Problem: gate capacitance of a double-gate silicon film

An undoped silicon-on-insulator film of thickness t = 2.5 nm lies between two equal gates at the same voltage V. At T = 300 K it holds N = 5 × 10¹² cm⁻² electrons, counted per plan area of the film. Find the capacitance C = q dN/dV per plan area, and the part of it that the film's own electrostatics takes away.

Data and premises
• The film has the bulk static dielectric constant εᵣ = 11.7 (compiled value, Ioffe Institute, 300 K), so ε = εᵣε₀.
• Each gate insulator has an assumed thickness d = 1 nm and an assumed relative permittivity 3.9; its permittivity is εᵢ.
• One subband is occupied, with assumed valley degeneracy g = 2 and assumed in-plane density-of-states mass m = 0.2 mₑ. Spin adds a factor 2.
• The walls are hard. The ground state stays frozen at ψ = √(2/t) cos(πz/t), with |z| ≤ t/2, and the electrons interact through their mean electrostatic potential φ.
• The gates are ideal metals, the interfaces carry no charge, and the film is in equilibrium with its contacts. Here q > 0, and the Fermi level is the zero of energy.

Solution

1. Potential in the film. With u = z/t, the density is N|ψ|² = (N/t)(1 + cos 2πu). Poisson's equation is φ″ = qN|ψ|²/ε. Its symmetric solution with the value φₛ at both surfaces is

φₛ − φ = (qNt/ε) G(u),
G(u) = (1 − 4u²)/8 + (1 + cos 2πu)/(4π²).

2. Subband energy. Let E₀ be the subband energy at N = 0 and φₛ = 0. The expectation value of −qφ in the frozen state gives

E₁ = E₀ − qφₛ + q²Nβt/ε,
β = ∫ (1 + cos 2πu) G(u) du, from u = −1/2 to 1/2.

The first part of G contributes 1/12 + 1/(4π²), the second 3/(8π²). Hence

β = 1/12 + 5/(8π²) = 0.1467.

3. Filling. The density of states per area is D = gm/(πħ²), spin included. Fermi statistics give N = DkT ln[1 + exp(−E₁/kT)], so

−E₁ = kT ln[exp(N/DkT) − 1].

Its derivative d(−E₁)/dN equals q²/Cq, with

Cq = q²D[1 − exp(−N/DkT)].

4. Gate voltage. By symmetry each insulator carries the displacement qN/2. With a constant V₀ for the work function,

V = V₀ + φₛ + qNd/(2εᵢ).

Inserting φₛ from step 2 and differentiating with respect to qN gives

1/C = 1/Cᵢ + 1/Cq + 1/C_b,
Cᵢ = 2εᵢ/d, C_b = ε/(βt).

5. Numbers.
Cᵢ = 0.0691 F/m²
DkT = 4.32 × 10¹² cm⁻², so Cq = 0.184 F/m²
C_b = 0.283 F/m²

The series sum is

C = 0.0426 F/m².

Without the body term it would be 0.0502 F/m². The film's electrostatics therefore lowers the model's capacitance by 15.1 %.

The capacitance with the body term is compared with that without it as the density N varies, for fixed t = 2.5 nm, d = 1 nm and T = 300 K. At low density the two curves nearly coincide, because the small Cq dominates the series sum. As N grows, Cq rises and the loss to the film's electrostatics becomes visible.

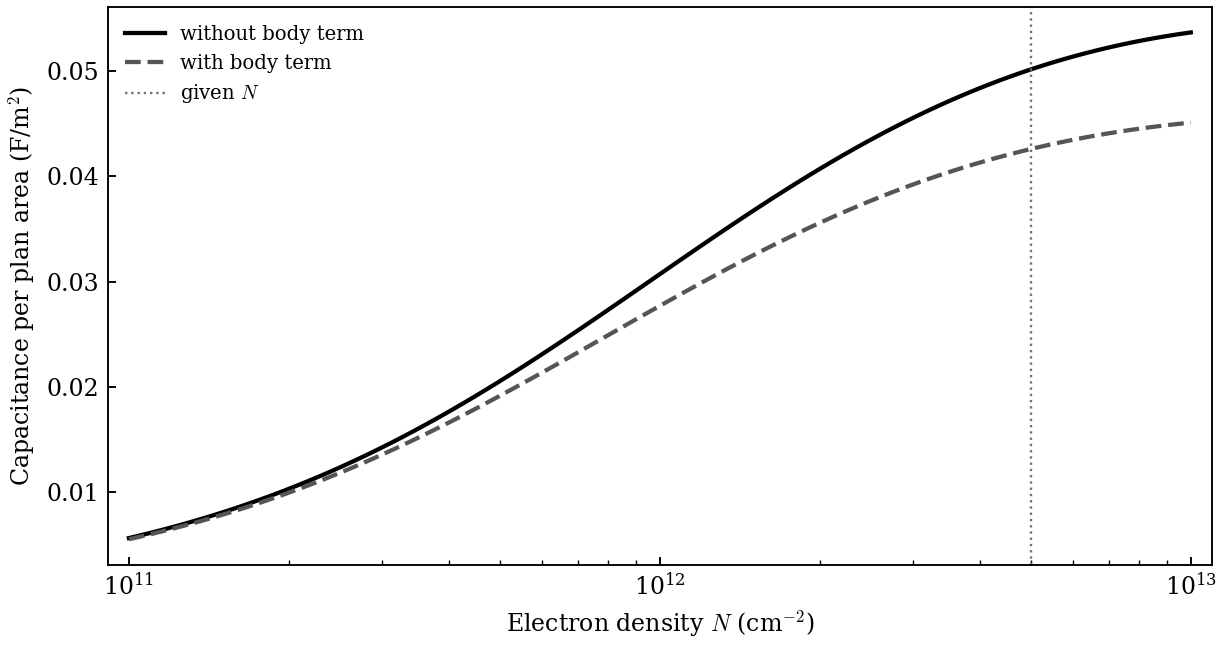

The same loss would follow from thickening each insulator by Δd, where Δd/(2εᵢ) = βt/ε:

Δd = 2βtεᵢ/ε = 0.244 nm.

These capacitances and Δd belong to the model with the assumed insulator and band parameters.